Regeneration of the parasitic bipolar pair: limits and scaling

1. The blocking current

I treat the p-n-p-n path of a CMOS structure as an npn and a pnp transistor (subscripts n and p) that share the reverse-biased centre junction as collector junction. I assume a steady state, low injection, forward-biased emitters, constant gains, no avalanche multiplication and no base shunts. The same current I > 0 then crosses both emitters and the centre junction. At that junction it consists of the collected currents α_n I and α_p I, where α is the common-base gain, and the leakage I_C0 that flows at zero emitter current. With S = α_n + α_p, the balance I = SI + I_C0 gives

I = I_C0/(1 − S).   (1)

The common-emitter gain is β = α/(1 − α), so α = β/(1 + β) and

1 − S = (1 − β_nβ_p)/[(1 + β_n)(1 + β_p)].   (2)

The denominator is positive, so S = 1 and β_nβ_p = 1 are the same condition. For S ≥ 1 the balance has no positive solution, and I call this loss of the blocking state regeneration.

If both gains are below 2, regeneration requires each to exceed 1/2. At threshold the denominator of (2) is 2 + β_n + 1/β_n, which then lies between 4 and 9/2. Close to threshold, I/I_C0 exceeds 1/(1 − β_nβ_p) by this factor.

2. Dimensionless groups

I take uniform, field-free bases of fixed width W and minority diffusivity D, with a common lifetime τ and no recombination in the emitter depletion layers. The excess minority density obeys D u″ = u/τ, with u = u₀ at the emitter (z = 0) and u = 0 at the collector (z = W). From W, D and τ I can form one independent dimensionless group,

x = W/√(Dτ) = √(t/τ), where t = W²/D.

The solution is u = u₀ sinh[x(1 − z/W)]/sinh x. In units of J₀ = qDu₀/W, with q the elementary charge, the current density entering the base is x coth x and that collected is x/sinh x. I add a back-injection εJ₀ into the emitter, with ε independent of τ and equal for both transistors. Dividing the collected current by the total gives

1/α = cosh x + ε (sinh x)/x,
1/β = cosh x − 1 + ε (sinh x)/x.   (3)

Thus I/I_C0 depends on three groups: x_n, ε and the asymmetry r = x_p/x_n = √(t_p/t_n). By symmetry I can take r ≥ 1.

As x grows from zero, 1/β rises monotonically from ε to infinity. For ε < 1 there is therefore one threshold lifetime τ_c, with blocking for τ < τ_c. Dimensional analysis fixes its form as √(t_n t_p) times a function of r and ε. At fixed ε, multiplying both widths by λ multiplies τ_c by λ².

3. Limits of one gain

For small x, (3) expands to

1/β = ε + (1 + ε/3)x²/2 + O(x⁴).

For ε ≪ 1 the first two terms cross at x = √(2ε), that is at τ = t/(2ε). On the two sides I find

x² ≪ 2ε: β ≈ (1/ε)[1 − x²/(2ε)],
2ε ≪ x² ≪ 1: β ≈ (2/x²)[1 − 2ε/x² − x²/12].

The emitter sets the gain in the first regime, and in the second the gain is proportional to τ at leading order.

For large x, I define a = 2e^(−x)/(1 + ε/x). Then 1/β = 1/a − 1 + O(a), so

β = a[1 + a + O(a²)].

At ε = 0 the leading form 2/x² lies above β and 2e^(−x) lies below it. I place the crossover x* where they miss by the same factor, 2(cosh x − 1) = x e^(x/2). The root is x* = 1.95, and the factor is 1.36.

4. Limits of the threshold

At ε = 0, the identity cosh x − 1 = 2 sinh²(x/2) turns β_nβ_p = 1 into

2 sinh(x_n/2) sinh(x_p/2) = 1.   (4)

Nearly equal bases. For r = 1 the root is x₀ = ln(2 + √3) = 1.317, with cosh x₀ = 2 and sinh x₀ = √3. For r near 1, I write x_n = g/√r and x_p = g√r, and regard h = ln sinh(x/2) as a function of ln x. Expanding the logarithm of (4) gives

2h′ ln(g/x₀) + h″(ln r)²/4 ≈ 0,

where h″/h′ = 1 − x₀/√3 at x₀. A small ε acts separately: at r = 1 the condition α = 1/2 in (3) shifts the root by −ε/x₀. Since τ_c = √(t_n t_p)/g², the two corrections add to

τ_c ≈ [√(t_n t_p)/x₀²] [1 + (1 − x₀/√3)(ln r)²/4 + 2ε/x₀²].   (5)

Very unequal bases. For r ≫ 1 and ε = 0, x_n is small and x_p is large, and (4) becomes

(x_p/2) e^(x_p/2) (1 + x_n²/24 − e^(−x_p)) ≈ r.

At leading order x_p = 2Λ, where Λe^Λ = r. Then x_n = 2Λ/r and e^(−x_p) = Λ²/r², so the last bracket is 1 − 5Λ²/(6r²). Linearising about Λ gives

x_p ≈ 2Λ[1 + 5Λ²/(6(1 + Λ)r²)], τ_c = t_p/x_p².   (6)

The slower base sets the time scale, and the faster one enters logarithmically through Λ. I place the crossover between (5) and (6) where x_p passes x* on the curve (4), at r = 2.28.

A small nonzero ε ends regime (6) when x_n falls to √(2ε). There 1/β_n ≈ 2ε, so x_p ≈ ln(1/ε) and r ≈ ln(1/ε)/√(2ε). For much larger r, β_n saturates at 1/ε and x_p levels off near ln(2/ε).

Poor emitters. For ε just below 1, both x are small at threshold and 1/β ≈ 1 − (1 − ε) + 2x²/3. Setting the product of the two inverse gains to 1 gives

τ_c ≈ (t_n + t_p)/[3(1 − ε)].

For ε ≥ 1 each gain is below 1, and the pair blocks at every finite lifetime.

5. Limits of the current

For small S, (1) gives I/I_C0 = 1 + S + O(S²). The collected current SI overtakes the leakage at S = 1/2.

Near threshold I put Δ = 1 − τ/τ_c, with s₁ = τ dS/dτ and s₂ = τ² d²S/dτ² taken at τ_c. Then 1 − S = s₁Δ − s₂Δ²/2 + O(Δ³), and

I/I_C0 = 1/(s₁Δ) + s₂/(2s₁²) + O(Δ).   (7)

By (3), each transistor contributes to s₁ the positive amount

τ dα/dτ = (α²/2)[x sinh x + ε(cosh x − (sinh x)/x)],

so the divergence is a simple pole.

I now assume that the leakage is generated in the centre depletion layer by the defects that set τ, so that I_C0 = Q/τ with a fixed charge Q. Then I = Q/[τ(1 − S)] diverges both as τ → 0 and as τ → τ_c. It has a minimum between them, where 1 − S = τ dS/dτ.

6. Numbers for lifetime-reduced silicon

My model has the assumed parameters W_n = W_p = 5 µm, D_n = 25 cm²/s, D_p = 10 cm²/s, ε = 0.01 and Q = 10⁻¹⁷ C; the results belong to this model. They give t_n = 10 ns, t_p = 25 ns and r = 1.58. This r lies below both the crossover at 2.28 and the emitter crossover at about 32.6, so (5) is the relevant expansion. From (1) and (3):

τ = 2 ns: β_n = 0.266, β_p = 0.0617, S = 0.268, I = 6.84 nA
τ = 5 ns: β_n = 0.839, β_p = 0.266, S = 0.667, I = 6.00 nA
τ = 9 ns: β_n = 1.61, β_p = 0.569, S = 0.980, I = 54.6 nA
τ = 10 ns: β_n = 1.80, β_p = 0.646, S = 1.036, no blocking state

Both gains are below 2 in every row. The last row regenerates although β_p < 1, because the product is 1.16.

Solving β_nβ_p = 1 numerically with (3), I get τ_c = 9.350 ns, against 9.336 ns from (5). At this threshold β_n = 1.68 and β_p = 0.596. The values x_n = 1.03 and x_p = 1.64 lie between √(2ε) = 0.141 and x*, so both transistors are on the power-law side, limited by base recombination.

The coefficients of (7) are s₁ = 0.532 and s₂ = −0.588. At 9 ns that expansion gives I/I_C0 = 49.2, against 49.2 from (1). The crossover S = 1/2 falls at 3.56 ns. The least blocking current is 5.60 nA, at τ = 3.77 ns; a shorter lifetime widens the margin 1 − S but raises the current.

Putting I_C0 = Q/τ into (1) makes the current diverge at both ends of the blocking range, as the plot of I against τ shows for t_n = 10 ns, t_p = 25 ns, ε = 0.01 and Q = 10⁻¹⁷ C. At short lifetimes I follows the leakage Q/τ; it then passes through a broad minimum at 3.77 ns and rises steeply as τ approaches τ_c = 9.350 ns, just beyond the right edge. For these parameters the two terms of (7) stay close to the full result even at the minimum, and fall visibly below it only at the shortest lifetimes.

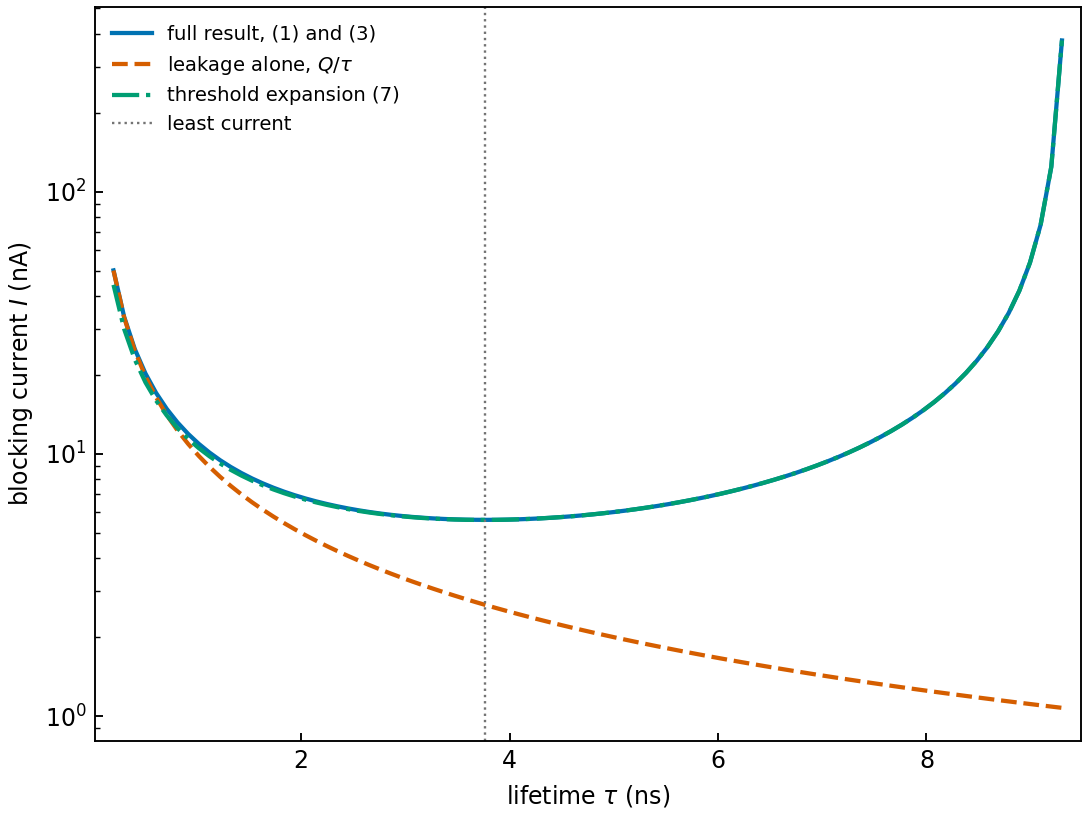

Finally, the λ² law converts a margin in lifetime into a margin in size. If ε is held fixed, a pair with τ = 5 ns reaches regeneration when both bases shrink to the fraction λ = √(τ/τ_c) = 0.731 of their assumed width.